**Question.** In a depleted AlGaN/GaN channel under BaTiO₃, one parameter changes at fixed blocking voltage $V$. How do the peak lateral field and the depletion length respond?

**Model.** AlGaN and GaN form one film, $-t_s<z<0$, with permittivity $\varepsilon_s$ and depleted charge $qn_s>0$ per area. The BaTiO₃ layer, $0<z<t_k$, is uncharged with permittivity $\varepsilon_k$. Both are linear and isotropic, and no flux crosses the outer faces. The gate edge is at $x=0$, and the depletion ends at $x=W$, where $E_x=0$.

**Comment 1: why the permittivities add.** Tangential continuity gives both layers the same $E_x$ at their interface. In the thin-stack gradual limit, $E_x$ is uniform over $z$. Gauss's law for a slice $dx$ then gives

$$\frac{dE_x}{dx}=g=\frac{qn_s}{S},\qquad S=\varepsilon_s t_s+\varepsilon_k t_k .$$

**Comment 2: zero outer flux still allows a vertical field inside.** For a charge density $\rho(z)$ with integral $qn_s$,

$$E_z=\frac{1}{\varepsilon_s}\int_{-t_s}^{z}\rho\,dz'-g(z+t_s)\ \text{(film)},\qquad E_z=g(t_k-z)\ \text{(insulator)}.$$

Together with $E_x=g(x-W)$, this satisfies Gauss's law and has zero curl. $E_z$ vanishes at both outer faces, and $D_z$ is continuous at $z=0$ when $gS=qn_s$. The depth profile of the charge therefore drops out of $g$. The gradual premise extends this interior solution to $x=0$ and $x=W$.

**Comment 3: the voltage fixes an area.** The profile of $|E_x|$ is a triangle of area $V=gW^2/2$, so

$$W=\sqrt{\frac{2SV}{qn_s}},\qquad E_m=gW=\sqrt{\frac{2qn_sV}{S}}=\frac{2V}{W}.$$

This requires a channel longer than $W$.

**Prediction by reasoning.** A larger $S$ flattens the triangle. At fixed area its base grows and its peak falls. More charge steepens it, with the opposite result. The insulator carries the fraction $f=\varepsilon_k t_k/S$ of the lateral flux, which sets the size of the response to $t_k$, $\varepsilon_k$ and $t_s$, but not to $n_s$:

- Doubling $t_k$ multiplies $E_m$ by $(1+f)^{-1/2}$.
- Halving $\varepsilon_k$ multiplies it by $(1-f/2)^{-1/2}$.
- Doubling $t_s$ at fixed $n_s$ multiplies it by $(2-f)^{-1/2}$.
- Doubling $n_s$ multiplies it by $\sqrt2$.

Since $0<f<1$, doubling $t_k$ lowers the peak by less than a factor $\sqrt2$.

**Calculation.** The assumed parameters are $t_s=$ 200 nm, $t_k=$ 200 nm, $\varepsilon_s/\varepsilon_0=$ 10, $\varepsilon_k/\varepsilon_0=$ 100, $n_s=$ 5 × 10¹² cm⁻² and a channel length of 10 µm. The given voltage is 400 V. Then $f=$ 0.909 and $g=$ 0.411 MV/cm per µm. Each change starts from the reference case.

Three triangles of different height and base enclose the same area, the blocking voltage of 400 V. They show $|E_x|$ against the distance $x$ from the gate edge for the reference case, for doubled $t_k$ and for doubled $n_s$, with all other parameters held at the values above. Doubling $t_k$ lowers the peak and lengthens the depletion, while doubling $n_s$ does the opposite.

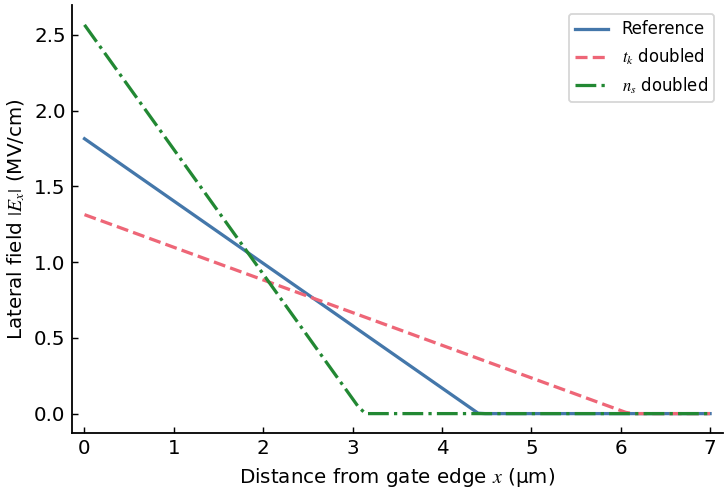

| Case | $E_m$ relative to reference | $E_m$ (MV/cm) | $W$ (µm) |
|---|---:|---:|---:|
| Reference | 1 | 1.81 | 4.41 |
| $t_k$ doubled | 0.724 | 1.31 | 6.09 |
| $\varepsilon_k$ halved | 1.35 | 2.46 | 3.26 |
| $t_s$ doubled | 0.957 | 1.74 | 4.61 |
| $n_s$ doubled | 1.41 | 2.57 | 3.12 |

**Comment 4: which thickness matters more.** Here $f>1/2$, so doubling the insulator thickness lowers the peak more than doubling the film thickness. In every case $W$ is shorter than the channel and more than five times the stack thickness. These values belong to the model with its assumed parameters.